## Total absorption oscillator strength of the 4d–4f and 4p–4d arrays in tin ions

Consider a tin ion with the shells $n=1,2,3$ and the subshell 4s filled, and with the outer configuration

$$A = 4p^6\,4d^N,\qquad 1\le N\le 9 .$$

It has $36+N$ electrons, so with nuclear charge 50 its ionic charge is $14-N$. An electric-dipole transition moves one electron and changes its orbital angular momentum by one unit. The step 4s→4p is closed because 4p is full. Within the shell $n=4$ this leaves two upper configurations,

$$B_1 = 4p^6\,4d^{N-1}\,4f,\qquad B_2 = 4p^5\,4d^{N+1}.$$

The set of all lines between two configurations is called a transition array. We derive the total absorption oscillator strengths $f_{df}$ of the array $A\to B_1$ and $f_{pd}$ of the array $A\to B_2$.

### Premises and conventions

Lengths are measured in Bohr radii $a_0$ and energies in Rydberg units, $\mathrm{Ry}=\hbar^2/(2m_ea_0^2)$, unless a formula shows its dimensional constants. The premises are the following.

1. The ion absorbs weak, isotropic, unpolarised light through the electric-dipole interaction in length form. The dipole operator, without the electron charge, has the Cartesian components $D_k=\sum_i x_{k,i}$, where $i$ runs over the electrons and $k$ over the three directions.
2. The states are built from Slater determinants of orthonormal spin-orbitals $r^{-1}P_{nl}(r)\,Y_{lm}(\theta,\varphi)\,\chi_{m_s}$. Each subshell has one real radial function, normalised by $\int_0^\infty P_{nl}^2\,dr=1$. This function is the same in the lower and upper configurations and does not depend on the term or on $j$.
3. Configurations do not mix: the Hamiltonian $H$ is diagonalised within each configuration separately. The electrostatic and spin–orbit interactions inside a configuration may have any ratio. Every upper state lies above every lower state.
4. The $g=\binom{10}{N}$ states of $A$ are equally populated, and the upper states are empty.

The labels $a$ and $b$ denote individual lower and upper states, with each magnetic sublevel counted separately. Their energies are $\varepsilon_a$ and $\varepsilon_b$.

### From single lines to an array

For two states separated by the energy $\Delta E$, the oscillator strength averaged over the direction of polarisation is defined, in dimensional form, by

$$f_{ab}=\frac{2m_e\,\Delta E}{3\hbar^2}\,\Bigl|\langle b|\sum_i\mathbf r_i|a\rangle\Bigr|^2 .$$

Put $\Delta E=(\varepsilon_b-\varepsilon_a)\,\mathrm{Ry}$ and express the positions in units of $a_0$. Since $2m_ea_0^2\,\mathrm{Ry}/\hbar^2=1$, the constants cancel:

$$f_{ab}=\tfrac13(\varepsilon_b-\varepsilon_a)\,S_{ab},\qquad S_{ab}=\sum_k|\langle b|D_k|a\rangle|^2 . \tag{1}$$

By premise 4, the oscillator strength per ion of an array $A\to B$ is the sum over upper states, averaged over lower states:

$$f=\frac1g\sum_{a\in A}\sum_{b\in B}f_{ab}.$$

Under premises 1 and 4, first-order perturbation theory relates this quantity to the absorption cross section $\sigma$ of the array through the standard formula

$$\int\sigma\,d(\hbar\omega)=\frac{2\pi^2\alpha\hbar^2}{m_e}\,f, \tag{2}$$

where $\hbar\omega$ is the photon energy and $\alpha$ the fine-structure constant.

Define the total line strength $S$ and the strength-weighted mean energy $E$ of the array by

$$S=\sum_{a,b}S_{ab},\qquad E=\frac1S\sum_{a,b}(\varepsilon_b-\varepsilon_a)\,S_{ab}. \tag{3}$$

Summing Eq. (1) then gives

$$f=\frac{E}{3}\,\frac{S}{g}. \tag{4}$$

The weights $S_{ab}$ are non-negative, so $E$ lies between the lowest and highest line energies. If the energy spread of the array is neglected, $E$ is the common energy of its lines. If the spread is kept, Eq. (4) still holds with $E$ given by Eq. (3). It remains to calculate $S/g$.

### The total line strength does not depend on the coupling

Let $\Pi_A=\sum_a|a\rangle\langle a|$ and $\Pi_B=\sum_b|b\rangle\langle b|$ be the projectors on the two configurations. Because $D_k$ is Hermitian,

$$S=\sum_k\sum_{a,b}\langle a|D_k|b\rangle\langle b|D_k|a\rangle=\sum_k\operatorname{Tr}\bigl(\Pi_A D_k\Pi_B D_k\bigr). \tag{5}$$

By premise 3, the eigenstates of a configuration are related to its determinants by a unitary transformation. A projector is unchanged by a unitary change of basis within its subspace. Hence $S$ is the same in $LS$ coupling, in $jj$ coupling and in any intermediate coupling, and we may evaluate it with single determinants in place of the eigenstates.

### Counting the determinants

Both arrays have the form

$$l^{\,w}\,l'^{\,w'}\;\to\;l^{\,w-1}\,l'^{\,w'+1},\qquad l'=l+1,$$

with all other occupied subshells closed. The source subshell has $G=2(2l+1)$ spin-orbitals, labelled $\mu$, of which $w$ are occupied. The target subshell has $G'=2(2l'+1)$ spin-orbitals, labelled $\nu$, of which $w'$ are occupied. The number of lower determinants is

$$g=\binom{G}{w}\binom{G'}{w'} .$$

The operator $D_k$ is a sum of one-electron operators, and by premise 2 the lower and upper determinants are built from one orthonormal set. The Slater–Condon rules therefore apply. If an upper determinant arises from a lower one by the replacement $\mu\to\nu$, the matrix element is $\pm\langle\nu|x_k|\mu\rangle$. If the two differ in more than one spin-orbital, it vanishes. The sign disappears on squaring.

A given pair $(\mu,\nu)$ thus contributes $\sum_k|\langle\nu|x_k|\mu\rangle|^2$ to $S$ once for each lower determinant in which $\mu$ is occupied and $\nu$ is empty. In such a determinant the other $w-1$ source electrons are distributed over $G-1$ places, and the $w'$ target electrons over $G'-1$ places. The fraction of lower determinants that qualify is

$$\frac{\binom{G-1}{w-1}\binom{G'-1}{w'}}{\binom{G}{w}\binom{G'}{w'}}=\frac{w}{G}\left(1-\frac{w'}{G'}\right).$$

This fraction is the same for every pair, so it can be taken outside the sum over pairs:

$$\frac Sg=\frac wG\left(1-\frac{w'}{G'}\right)s,\qquad s=\sum_{\mu,\nu,k}|\langle\nu|x_k|\mu\rangle|^2 . \tag{6}$$

The first factor is the probability that the source spin-orbital is occupied. The second is the probability that the target is vacant, and it expresses the Pauli principle. The many-electron problem is now reduced to the one-electron sum $s$.

### The one-electron sum

Each matrix element in $s$ is a product of a spin overlap, an angular integral and the radial integral

$$R=\int_0^\infty P_{nl}(r)\,r\,P_{n'l'}(r)\,dr .$$

The position operator does not act on spin, so the sum over the two spin labels gives a factor 2.

For fixed $k$, the sum over $\mu$ and $\nu$ is a trace of the form (5), taken with the projectors on the two subshells. These projectors commute with rotations, and a rotation carries $z$ into $x$ or $y$. The three Cartesian components therefore contribute equally, and we may take three times the contribution of $z=r\cos\theta$.

The recurrence relation of the spherical harmonics is

$$\cos\theta\;Y_{lm}=C_{l+1,m}Y_{l+1,m}+C_{l,m}Y_{l-1,m},\qquad C_{l,m}=\sqrt{\frac{l^2-m^2}{4l^2-1}} .$$

By orthonormality, $\cos\theta$ connects $Y_{lm}$ to the subshell $l+1$ with the amplitude $C_{l+1,m}$ and leaves $m$ unchanged. Using $\sum_{m=-l}^{l}m^2=l(l+1)(2l+1)/3$, we find

$$\sum_{m=-l}^{l}C_{l+1,m}^2=\frac{(2l+1)(l+1)^2-\tfrac13l(l+1)(2l+1)}{(2l+1)(2l+3)}=\frac{(l+1)(3l+3-l)}{3(2l+3)}=\frac{l+1}{3}.$$

Collecting the factors for spin, direction, angle and radius gives

$$s=2\cdot3\cdot\frac{l+1}{3}\,R^2=2(l+1)R^2 . \tag{7}$$

### The two array strengths

Insert Eq. (7) into Eq. (6), and the result into Eq. (4). With $G=2(2l+1)$,

$$f=\frac w3\left(1-\frac{w'}{G'}\right)\frac{l+1}{2l+1}\,E\,R^2 . \tag{8}$$

For the 4d→4f array, $l=2$, $w=N$, $w'=0$ and $G'=14$. The numerical factor is $(N/3)(3/5)$, so

$$\boxed{\,f_{df}=\frac N5\,E_{df}\,R_{df}^2\,} \tag{9}$$

For the 4p→4d array, $l=1$, $w=6$, $w'=N$ and $G'=10$. The numerical factor is $2\,(1-N/10)(2/3)$, so

$$\boxed{\,f_{pd}=\frac{2(10-N)}{15}\,E_{pd}\,R_{pd}^2\,} \tag{10}$$

Here $E_{df}$ and $E_{pd}$ are the mean energies (3) in Rydberg units, and $R_{df}$ and $R_{pd}$ are the 4d–4f and 4p–4d radial integrals in Bohr radii. Equations (9) and (10) hold under premises 1–4. At fixed energies and radial integrals, the first strength is proportional to the number of 4d electrons and the second to the number of 4d vacancies. Their ratio is

$$\frac{f_{pd}}{f_{df}}=\frac{2(10-N)}{3N}\,\frac{E_{pd}R_{pd}^2}{E_{df}R_{df}^2}. \tag{11}$$

### Unequal populations

For these two arrays, every lower state carries the same summed line strength. To see this, write the part of $D_k$ that drives the array with fermion creation and annihilation operators, as $T_k=\sum_{\mu,\nu}\langle\nu|x_k|\mu\rangle\,c_\nu^\dagger c_\mu$. Then

$$\sum_bS_{ab}=\sum_k\langle a|T_k^\dagger T_k|a\rangle ,$$

and each term contains an operator product $c_{\mu'}^\dagger c_{\nu'}c_\nu^\dagger c_\mu$.

For 4d→4f the target subshell is empty, so $c_{\nu'}c_\nu^\dagger$ acts as $\delta_{\nu\nu'}$. What remains is $\sum_{\mu',\mu}M_{\mu'\mu}c_{\mu'}^\dagger c_\mu$, with

$$M_{\mu'\mu}=\sum_{k,\nu}\langle\mu'|x_k|\nu\rangle\langle\nu|x_k|\mu\rangle .$$

The matrix $M$ is independent of spin and commutes with orbital rotations. By Schur's lemma it is a multiple of the identity on the 4d subshell. Its trace is $s$, so the multiple is $s/10$. The operator is therefore $s/10$ times the number of 4d electrons, and $\sum_bS_{ab}=Ns/10$ for every $a$.

For 4p→4d the source subshell is full, so $c_{\mu'}^\dagger c_\mu$ acts as $\delta_{\mu\mu'}$. The same argument, applied to the remaining product $c_{\nu'}c_\nu^\dagger$, counts the 4d vacancies and gives $\sum_bS_{ab}=(10-N)s/10$.

Both values equal the average $S/g$ of Eq. (6). Equations (9) and (10) consequently keep their form for arbitrary lower-state populations $p_a$ with $\sum_ap_a=1$, provided the mean energy is formed with the weights $p_aS_{ab}$.

### Mixing of the two upper configurations

The configurations $B_1$ and $B_2$ have the same parity, so parity allows $H$ to couple them. Relax premise 3 by diagonalising $H$ in their combined space, with the lower states unchanged and equally populated. The projector on the upper states becomes $\Pi_1+\Pi_2$, the sum of the projectors on $B_1$ and $B_2$. Equation (5) is linear in this projector, so the total line strength remains $S_{df}+S_{pd}$.

For the oscillator strength, define $|u_{ak}\rangle=\Pi_1D_k|a\rangle$ and $|v_{ak}\rangle=\Pi_2D_k|a\rangle$. Completeness of the mixed eigenstates in the combined space gives

$$\sum_b(\varepsilon_b-\varepsilon_a)\,|\langle b|D_k|a\rangle|^2=\langle u_{ak}+v_{ak}|\,(H-\varepsilon_a)\,|u_{ak}+v_{ak}\rangle .$$

The two diagonal terms reproduce the unmixed arrays. In the cross terms $\varepsilon_a$ drops out, because $u_{ak}$ and $v_{ak}$ are orthogonal. The total oscillator strength is thus

$$f_{\rm mixed}=f_{df}+f_{pd}+\frac{2}{3g}\sum_{a,k}\operatorname{Re}\,\langle u_{ak}|H|v_{ak}\rangle . \tag{12}$$

This mixing conserves the total line strength, and it changes the total oscillator strength through a shift of the strength-weighted mean energy. Premise 3 sets the last term of Eq. (12) to zero.

### Numerical illustration: Sn¹³⁺

For Sn¹³⁺, $N=1$ and $g=10$. The configuration $4p^64f$ has 14 states, and $4p^54d^2$ has $6\binom{10}{2}$ = 270 states. Under premises 1–4, Eqs. (6), (7), (9) and (10) give

$$S_{df}=6R_{df}^2,\qquad S_{pd}=36R_{pd}^2,\qquad f_{df}=\tfrac15E_{df}R_{df}^2,\qquad f_{pd}=\tfrac65E_{pd}R_{pd}^2 .$$

We evaluate these for a model ion. Its $n=4$ radial functions are taken to be hydrogenic, with one assumed effective charge $Z_*$ = 20. The mean energies are independent parameters of the model, and both are assumed to be 92 eV. This equals 6.76 Ry and corresponds to a wavelength of 13.5 nm.

With $\rho=Z_*r/2$, the normalised radial functions, chosen positive near the origin, are

$$P_{4l}=\sqrt{\frac{Z_*\,(3-l)!}{16\,(4+l)!}}\;\rho^{\,l+1}e^{-\rho/2}L_{3-l}^{2l+1}(\rho).$$

The Laguerre polynomials for 4p, 4d and 4f are $L_2^3=10-5\rho+\tfrac12\rho^2$, $L_1^5=6-\rho$ and $L_0^7=1$. The product of the first two is $60-40\rho+8\rho^2-\tfrac12\rho^3$. Using $r\,dr=4\rho\,d\rho/Z_*^2$ and $\int_0^\infty\rho^qe^{-\rho}d\rho=q!$, we obtain

$$R_{df}=\frac{6\cdot8!-9!}{4Z_*\sqrt{6!\,7!}}=-\frac{6\sqrt7}{Z_*},$$

$$R_{pd}=\frac{1}{4Z_*}\sqrt{\frac{2}{5!\,6!}}\,\Bigl(60\cdot6!-40\cdot7!+8\cdot8!-\tfrac12\cdot9!\Bigr)=-\frac{12\sqrt3}{Z_*}.$$

The signs follow from the phase convention and drop out of the strengths. The table lists the results for the model ion, with the integrated cross sections from Eq. (2).

| Array | $R$ in $a_0$ | $S$ in $a_0^2$ | $f$ | $\int\sigma\,d(\hbar\omega)$ in eV cm² |
|---|---|---|---|---|
| 4d→4f | −0.794 | 3.78 | 0.852 | 9.35 × 10⁻¹⁷ |
| 4p→4d | −1.04 | 38.9 | 8.76 | 9.62 × 10⁻¹⁶ |

The ratio of the two strengths follows from Eq. (11). Its first factor is 6 for $N=1$: there are six 4p electrons against one 4d electron, and the vacancy fraction $9/10$ cancels the ratio $10/9$ of the angular factors $(l+1)/(2l+1)$. The squared radial integrals contribute a further factor $12/7$, and the energies are equal by assumption, so $f_{pd}/f_{df}$ = 10.3. The total absorption oscillator strength of the two arrays in the model of Sn¹³⁺ is $f_{df}+f_{pd}$ = 9.62, of which the 4p→4d array carries 91 percent.

The two strengths cross between $N=5$ and $N=6$ when Eqs. (9) and (10) are plotted against the number of 4d electrons, with $Z_*$ = 20 and both mean energies of 92 eV held fixed; only integer $N$ correspond to ions. Each added electron strengthens the 4d→4f array but fills a vacancy that the 4p→4d array needs. In this model the loss exceeds the gain, so the total falls from 9.62 at $N=1$ to 8.64 at $N=9$.

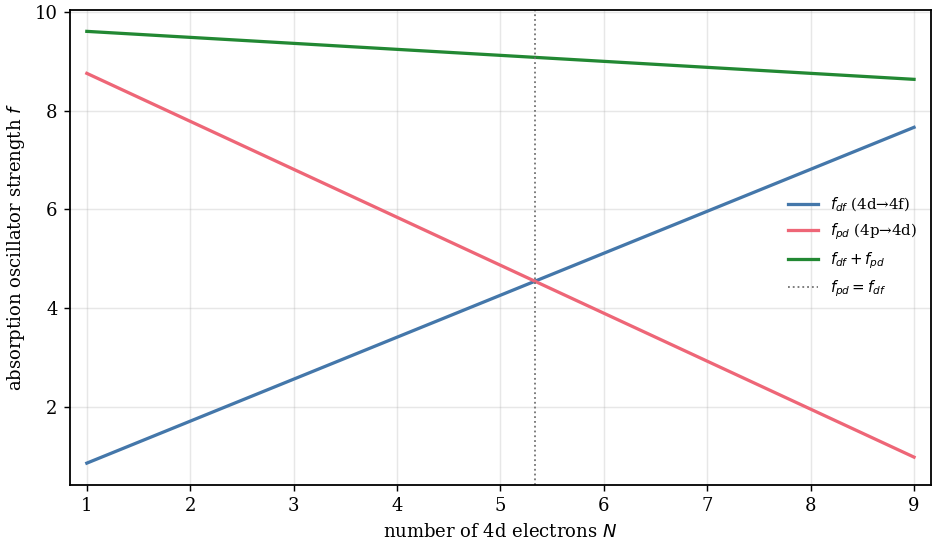

